## Worked problem: the coherent spinodal temperature of an epitaxial GaAsSb layer

### Statement

A layer of GaAs$_{1-x}$Sb$_x$ with mean antimony fraction $x_0$ = 0.5 is grown by molecular-beam epitaxy on a (001) substrate at $T_g$ = 750 K. The layer is *coherent*: its lattice planes continue without dislocations across the substrate interface and through regions of different composition. Describe it by a model alloy with the following properties.

1. **Lattice.** The model has the zinc-blende lattice, with four formula units per cubic cell. Ga fills one sublattice, and As and Sb share the other. Molar quantities refer to one mole of formula units, which is one mole of sites on the shared sublattice.

2. **Mixing.** The stress-free alloy is a regular solution, with the molar free energy of mixing
$$g(x)=Wx(1-x)+RT\left[x\ln x+(1-x)\ln(1-x)\right]. \tag{1}$$
Here $R$ is the gas constant and the interaction parameter $W$ is a constant. In a nonuniform alloy, $g$ is evaluated at the local composition, and there is no gradient energy.

3. **Size.** The stress-free lattice constant follows Vegard's law, $a(x)=(1-x)a_A+xa_B$, with $a_A$ and $a_B$ independent of temperature.

4. **Elasticity.** The crystal is linearly elastic and cubic. Its constants $C_{11}$, $C_{12}$ and $C_{44}$ are independent of composition and temperature.

5. **Modulations.** A composition modulation is periodic, conserves the mean composition and varies slowly enough for the crystal to be treated as a continuum. It is *bulk-like*: its strain field is that of an unbounded crystal whose mean strain is held at the value of the unmodulated layer.

All parameters in the table are assumed round values. The numerical results are therefore those of the model and are not data on GaAsSb.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Interaction parameter | $W$ | 20 kJ/mol |
| Lattice constant at $x=0$ | $a_A$ | 0.565 nm |
| Lattice constant at $x=1$ | $a_B$ | 0.610 nm |
| Substrate lattice constant | $a_s$ | 0.585 nm |
| Elastic constant | $C_{11}$ | 100 GPa |
| Elastic constant | $C_{12}$ | 45 GPa |
| Elastic constant | $C_{44}$ | 50 GPa |

**(a)** Find the temperature below which the uniform alloy would be unstable if a modulation cost no elastic energy.

**(b)** Derive the elastic energy of a coherent modulation along the growth direction, and find how it depends on the mismatch with the substrate.

**(c)** Extend the result to an arbitrary direction, and find the directions of least elastic energy.

**(d)** Derive the coherent spinodal temperature $T_s$, below which a bulk-like coherent modulation of small amplitude lowers the free energy, and evaluate it.

**(e)** Decide whether the layer at $T_g$ is stable against such modulations, of small or of large amplitude. Compare with separation into stress-free phases.

**(f)** Find how $T_s$ responds to changes in $W$ and in the size difference of the end members.

### Solution

Write the local composition as $x=x_0+\xi(\mathbf r)$, and let angle brackets denote an average over the sites of the shared sublattice. Conservation of the atoms means $\langle\xi\rangle=0$. The free energies of the two pure compounds add to Eq. (1) a term linear in $x$. Its average is unchanged by a modulation, so it is omitted.

#### (a) The chemical spinodal

Expand $g$ about $x_0$ and average. The linear term vanishes because $\langle\xi\rangle=0$, and to second order in the amplitude

$$\langle g\rangle-g(x_0)=\tfrac12\,g''(x_0)\,\langle\xi^2\rangle . \tag{2}$$

Differentiating Eq. (1) gives

$$g'(x)=W(1-2x)+RT\ln\frac{x}{1-x},\qquad g''(x)=-2W+\frac{RT}{x(1-x)} . \tag{3}$$

A positive $W$ favours separation, while the entropy of mixing opposes it with a strength proportional to $T$. A small modulation lowers the free energy when $g''(x_0)<0$, that is, below the *chemical spinodal temperature*

$$T_{\rm ch}=\frac{2x_0(1-x_0)\,W}{R}. \tag{4}$$

At $x_0=1/2$ this is $W/2R$. With $W$ = 20 kJ/mol and $R$ = 8.314 J/(mol K),

$$T_{\rm ch}=1203\ \text{K}.$$

The growth temperature is below $T_{\rm ch}$. Without elastic energy, the uniform model alloy would be unstable at $T_g$.

#### (b) A modulation along the growth direction

Measure all strains from the stress-free alloy of composition $x_0$. Its lattice constant and molar volume are

$$\bar a=a(x_0)=0.5875\ \text{nm},\qquad V_m=\frac{N_A\bar a^3}{4}=30.53\ \text{cm}^3/\text{mol},$$

where $N_A$ is the Avogadro constant. Energy densities refer to unit volume of this reference crystal. Its sites are uniformly distributed, so site averages and volume averages agree, and multiplication by $V_m$ turns an energy density into a molar energy.

A small region of composition $x_0+\xi$, cut out and left free of stress, would be strained in every direction by $[a(x_0+\xi)-\bar a]/\bar a$. By Vegard's law this equals $\eta\xi$, with the *misfit coefficient*

$$\eta=\left.\frac{d\ln a}{dx}\right|_{x_0}=\frac{a_B-a_A}{\bar a}=0.07660. \tag{5}$$

The stress is produced by the difference between the total strain $e_{ij}$ and this stress-free strain. That difference is the elastic strain,

$$\varepsilon_{ij}=e_{ij}-\eta\xi\,\delta_{ij}.$$

Take the axes 1, 2, 3 along the cube edges, with axis 3 the growth direction $z$. Count tension as positive and use tensor shear components. The elastic energy density of the cubic crystal is then

$$\begin{aligned}w={}&\tfrac12C_{11}\left(\varepsilon_{11}^2+\varepsilon_{22}^2+\varepsilon_{33}^2\right)+C_{12}\left(\varepsilon_{11}\varepsilon_{22}+\varepsilon_{11}\varepsilon_{33}+\varepsilon_{22}\varepsilon_{33}\right)\\&+2C_{44}\left(\varepsilon_{12}^2+\varepsilon_{13}^2+\varepsilon_{23}^2\right).\end{aligned} \tag{6}$$

Now let $\xi=\xi(z)$. Coherence forces every (001) plane to adopt the in-plane lattice constant of the substrate, whatever its composition. Hence $e_{11}=e_{22}=f$, where

$$f=\frac{a_s-\bar a}{\bar a}=−0.426\ \%$$

is the mismatch; its negative sign means that the uniform layer is compressed in the plane. The shear strains vanish, and the in-plane elastic strain is

$$\varepsilon_{11}=\varepsilon_{22}=\varepsilon_\parallel=f-\eta\,\xi(z).$$

Mechanical equilibrium makes the normal stress $\sigma_{33}$ independent of $z$, and the free top surface sets it to zero:

$$\sigma_{33}=\frac{\partial w}{\partial\varepsilon_{33}}=C_{11}\varepsilon_{33}+2C_{12}\varepsilon_\parallel=0,\qquad\varepsilon_{33}=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel .$$

The total strain along the growth direction is therefore

$$e_{33}=-\frac{2C_{12}}{C_{11}}f+\frac{C_{11}+2C_{12}}{C_{11}}\,\eta\xi . \tag{7}$$

Its mean is the same as in the unmodulated layer, as premise 5 requires. Substituting the elastic strains into Eq. (6) gives

$$w=Y\varepsilon_\parallel^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=104.5\ \text{GPa}. \tag{8}$$

The in-plane stresses are $\sigma_{11}=\sigma_{22}=Y\varepsilon_\parallel$, so $Y$ is the biaxial modulus of a (001) plane. Each of the two in-plane directions contributes $\tfrac12Y\varepsilon_\parallel^2$, which is why Eq. (8) has no factor $\tfrac12$.

On averaging, the cross term $-2Yf\eta\langle\xi\rangle$ vanishes:

$$\langle w\rangle=Yf^2+Y\eta^2\langle\xi^2\rangle . \tag{9}$$

The first term is the misfit energy of the uniform layer, $YV_mf^2$ = 57.8 J/mol in molar form. It is present with or without the modulation. The second term is the elastic cost of the modulation. It is positive, and it contains neither the wavelength nor $f$. The mismatch with the substrate thus has no effect on the cost, which is the same for a lattice-matched layer.

#### (c) A modulation in an arbitrary direction

The mismatch drops out for other directions too. Write the total strain as the uniform strain of the unmodulated layer plus a periodic part $\tilde e_{ij}$ of zero mean. Because $w$ is quadratic, the cross term between the two is the uniform stress contracted with $\tilde e_{ij}-\eta\xi\delta_{ij}$, and this averages to zero. The cost of the modulation can therefore be calculated with $f=0$.

Consider a plane modulation $\xi(s)$, where $s=\mathbf n\cdot\mathbf r$ and $\mathbf n$ is a unit vector. The displacement $\mathbf u$ that it causes is also a function of $s$. With $\mathbf b=d\mathbf u/ds$, the strain is

$$\tilde e_{ij}=\tfrac12\left(n_ib_j+n_jb_i\right).$$

Deriving the strain from a continuous displacement is what imposes coherence. Insert $\varepsilon_{ij}=\tilde e_{ij}-\eta\xi\delta_{ij}$ into Eq. (6) and collect the powers of $\mathbf b$:

$$w=\tfrac12\,\mathbf b\cdot\Gamma\mathbf b-B\eta\xi\,(\mathbf n\cdot\mathbf b)+\tfrac32B\eta^2\xi^2,\qquad B=C_{11}+2C_{12}. \tag{10}$$

The symmetric matrix $\Gamma$ has the elements

$$\Gamma_{ii}=C_{44}+(C_{11}-C_{44})\,n_i^2,\qquad\Gamma_{ij}=(C_{12}+C_{44})\,n_in_j\quad(i\ne j),$$

with no sum over $i$. Define the anisotropy $\Delta=C_{12}+2C_{44}-C_{11}$. The quadratic form can be rearranged into a sum of squares, as expanding both sides confirms:

$$\begin{aligned}\mathbf b\cdot\Gamma\mathbf b={}&C_{11}(\mathbf n\cdot\mathbf b)^2+\tfrac12(C_{11}-C_{12})\sum_{i<j}(n_ib_j-n_jb_i)^2\\&+\tfrac12\Delta\sum_{i<j}(n_ib_j+n_jb_i)^2 .\end{aligned} \tag{11}$$

In the model, $C_{11}>C_{12}$ and $\Delta$ = 45 GPa is positive, so no term on the right is negative. The first two terms cannot vanish together unless $\mathbf b=0$. Hence $\Gamma$ is positive definite and Eq. (10) has a single minimum, at

$$\mathbf b=B\eta\xi\,\Gamma^{-1}\mathbf n .$$

This $\mathbf b$ has zero mean, so the displacement is periodic, as required. The energy density at the minimum is

$$w=Y(\mathbf n)\,\eta^2\xi^2,\qquad Y(\mathbf n)=\frac B2\left(3-B\,\mathbf n\cdot\Gamma^{-1}\mathbf n\right). \tag{12}$$

Along the three kinds of symmetry axis, $\mathbf n$ is an eigenvector of $\Gamma$. Its eigenvalue $C_L$ is $C_{11}$ for $\langle100\rangle$, $C_{11}+\Delta/2$ for $\langle110\rangle$ and $C_{11}+2\Delta/3$ for $\langle111\rangle$. For these directions

$$Y(\mathbf n)=\frac B2\left(3-\frac{B}{C_L}\right). \tag{13}$$

With $C_L=C_{11}$ this becomes $(C_{11}+2C_{12})(C_{11}-C_{12})/C_{11}$, which is the biaxial modulus $Y$ of Eq. (8). The corresponding strain, $B\eta\xi/C_{11}$, is the modulated part of Eq. (7). The two derivations agree.

To find the softest direction, drop the two non-negative sums in Eq. (11) and write $\theta=\mathbf n\cdot\mathbf b$. For every $\mathbf n$ and $\mathbf b$,

$$w\ \ge\ \tfrac12C_{11}\theta^2-B\eta\xi\,\theta+\tfrac32B\eta^2\xi^2\ \ge\ \frac B2\left(3-\frac{B}{C_{11}}\right)\eta^2\xi^2=Y\eta^2\xi^2 .$$

The second inequality follows by minimising over $\theta$. Thus $Y(\mathbf n)\ge Y$, and the cube axes attain the bound.

A general periodic modulation is a sum of plane waves. Products of waves with different wave vectors average to zero, so their mean elastic energies add, and so do their contributions to $\langle\xi^2\rangle$. The elastic cost of any bulk-like coherent modulation is therefore at least $Y\eta^2\langle\xi^2\rangle$ per unit volume. It equals this value for a modulation along a cube axis.

#### (d) The coherent spinodal temperature

The first modulation to become unstable on cooling is the one of least elastic cost, so take it along a cube axis. Define the molar coherency energy

$$\Lambda=\eta^2YV_m .$$

Adding the elastic cost to the free energy of mixing gives the molar change in free energy,

$$\Delta G=\langle g\rangle-g(x_0)+\Lambda\langle\xi^2\rangle . \tag{14}$$

For small amplitudes, Eqs. (2) and (3) turn this into

$$\Delta G=\tfrac12\left[g''(x_0)+2\Lambda\right]\langle\xi^2\rangle=\left[\frac{RT}{2x_0(1-x_0)}-(W-\Lambda)\right]\langle\xi^2\rangle . \tag{15}$$

The bracket increases with temperature. It is negative, and the uniform alloy unstable, below

$$\boxed{\,T_s=\frac{2x_0(1-x_0)\left(W-\eta^2YV_m\right)}{R}\,} \tag{16}$$

where $\eta$ and $V_m$ are taken at $x_0$. Comparison with Eq. (4) shows that coherence replaces $W$ by $W-\Lambda$. If $\Lambda\ge W$, the bracket is positive at every positive temperature and there is no instability. Equation (16) holds under premises 1 to 5, with $C_{11}>C_{12}$ and $\Delta>0$ making the cube axes the softest directions.

For the numerical evaluation, note that 1 GPa cm³ = 1 kJ. Then

$$\Lambda=(0.07660)^2\times104.5\ \text{GPa}\times30.53\ \text{cm}^3/\text{mol}=18.72\ \text{kJ/mol}.$$

The coherency energy cancels 93.6 % of the interaction parameter and leaves $W-\Lambda$ = 1283 J/mol. At $x_0=1/2$,

$$T_s=\frac{W-\Lambda}{2R}=\frac{1283\ \text{J/mol}}{2\times8.314\ \text{J/(mol K)}}=77\ \text{K}.$$

Coherence lowers the spinodal temperature of the model by $T_{\rm ch}-T_s=\Lambda/2R$ = 1126 K.

The threshold for another direction follows from Eq. (16) on replacing $\Lambda$ by $\Lambda(\mathbf n)=\eta^2Y(\mathbf n)V_m$. Equation (13), with $B$ = 190 GPa, gives the following values.

| Direction | $C_L$ (GPa) | $Y(\mathbf n)$ (GPa) | $\Lambda(\mathbf n)$ (kJ/mol) | $W-\Lambda(\mathbf n)$ (kJ/mol) |
|---|---|---|---|---|
| $\langle100\rangle$ | 100.0 | 104.5 | 18.72 | 1.28 |
| $\langle110\rangle$ | 122.5 | 137.7 | 24.66 | -4.66 |
| $\langle111\rangle$ | 130.0 | 146.2 | 26.18 | -6.18 |

Along $\langle110\rangle$ and $\langle111\rangle$ the coherency energy exceeds $W$. Small modulations in these directions raise the free energy of the model at every positive temperature.

#### (e) Stability at the growth temperature

At $x_0=1/2$ and $T=T_g$, the chemical curvature is

$$g''=-2W+4RT_g=-15.06\ \text{kJ/mol}.$$

The elastic term adds $2\Lambda$ = 37.43 kJ/mol, so that

$$g''+2\Lambda=4R\,(T_g-T_s)=22.38\ \text{kJ/mol}>0 .$$

The layer is stable against small bulk-like coherent modulations, although it lies inside the chemical spinodal.

For large amplitudes, return to Eq. (14), which involves no expansion in $\xi$. Define

$$\phi(x)=g(x)+\Lambda\,(x-x_0)^2,$$

so that $\Delta G=\langle\phi\rangle-\phi(x_0)$. Since $x(1-x)\le1/4$, the curvature at every composition obeys

$$\phi''(x)=\frac{RT}{x(1-x)}-2(W-\Lambda)\ \ge\ 4R\,(T-T_s),$$

with $T_s$ the value for $x_0=1/2$. Taylor's theorem with remainder then gives $\phi(x)\ge\phi(x_0)+\phi'(x_0)\,\xi+2R(T-T_s)\,\xi^2$. The linear term averages to zero, leaving

$$\Delta G\ \ge\ 2R\,(T-T_s)\,\langle\xi^2\rangle . \tag{17}$$

By part (c), modulations that do not run along a cube axis cost at least as much elastic energy, so they obey the same bound. Above $T_s$, every bulk-like coherent modulation of the equimolar model alloy raises its free energy, whatever the amplitude or profile.

Now give up coherence and let the alloy separate into stress-free domains, assigning no energy to their boundaries. The coexisting compositions are fixed by the common tangent to $g(x)$. Because $g(x)=g(1-x)$, the tangent is horizontal and touches the curve at its two minima, $x_b$ and $1-x_b$. By Eq. (3), these satisfy

$$RT_g\ln\frac{1-x_b}{x_b}=W(1-2x_b),\qquad x_b<\tfrac12 .$$

With $W/RT_g$ = 3.207, the numerical solution is $x_b$ = 0.054, and $1-x_b$ = 0.946. The lever rule gives equal amounts of the two phases. Measured from the stress-free uniform alloy, the change in free energy is

$$g(x_b)-g(\tfrac12)=-0.97\ \text{kJ/mol}.$$

If the same two compositions are instead stacked as coherent (001) lamellae in equal amounts, then $\langle\xi^2\rangle=(\tfrac12-x_b)^2$, and Eq. (14) adds the elastic cost

$$\Lambda\left(\tfrac12-x_b\right)^2=3.72\ \text{kJ/mol}.$$

The net change is $\Delta G$ = 2.75 kJ/mol. It is positive and exceeds the lower bound of 2.22 kJ/mol set by Eq. (17). At $T_g$ the uniform layer therefore has a higher free energy than the stress-free two-phase mixture, but a lower one than any bulk-like coherent modulation of itself.

#### (f) Dependence on the parameters

At $x_0=1/2$, Eq. (16) reads $T_s=(W-\eta^2YV_m)/2R$. Vary $W$ and $\eta$ with $Y$ and $V_m$ held fixed; a change in $\eta$ then stands for a change in $a_B-a_A$ at fixed $\bar a$. The derivatives are

$$\frac{\partial T_s}{\partial W}=\frac1{2R},\qquad\eta\,\frac{\partial T_s}{\partial\eta}=-\frac{\Lambda}{R}. \tag{18}$$

An increase of 1 kJ/mol in $W$ raises $T_s$ by 60.1 K. To first order, an increase of 1 % in $\eta$ lowers it by 22.5 K, which is 29 % of its value. The relative change is large because $T_s$ is proportional to the difference of two energies that agree to within a tenth.

The instability disappears when $\Lambda$ reaches $W$, at the misfit coefficient

$$\eta_c=\sqrt{\frac{W}{YV_m}}=0.0792,$$

which is 3.4 % above the model's value.

Much larger changes are needed to make the layer unstable at the growth temperature. Setting $T_s=T_g$ and solving for either parameter, with the other unchanged, gives

$$W_g=\Lambda+2RT_g=31.2\ \text{kJ/mol},\qquad\eta_g=\sqrt{\frac{W-2RT_g}{YV_m}}=0.0486.$$

The model layer thus remains stable against bulk-like coherent modulation at 750 K unless $W$ is raised by more than 56 % or, at the original $W$, the misfit coefficient is reduced by more than 37 %.

Compared with the chemical spinodal temperature $T_{\rm ch}$, the threshold for a coherent modulation is lower by an amount proportional to $\eta^2$, as the plot shows for three directions at $x_0$ = 0.5 and $W$ = 20 kJ/mol, with the elastic constants and $V_m$ held fixed. Each curve is drawn at zero where its direction has no instability, and the $\langle100\rangle$ curve, which falls most slowly, is $T_s$. It crosses the growth temperature at $\eta_g$ = 0.0486 and has dropped to 77 K at the model's value $\eta$ = 0.0766, just short of reaching zero at $\eta_c$ = 0.0792.

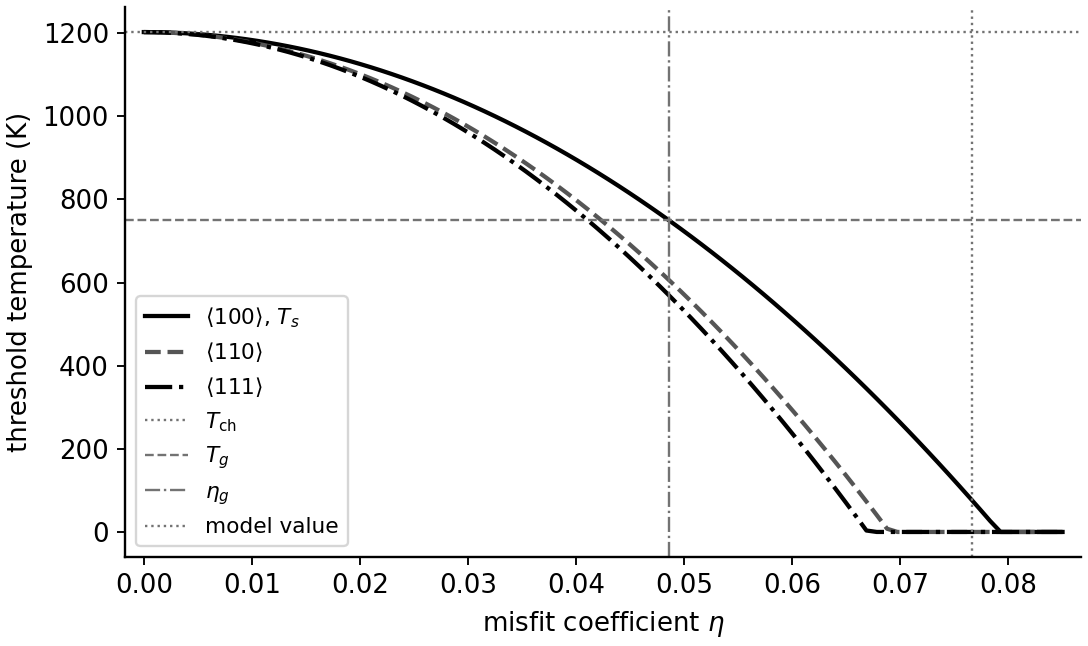

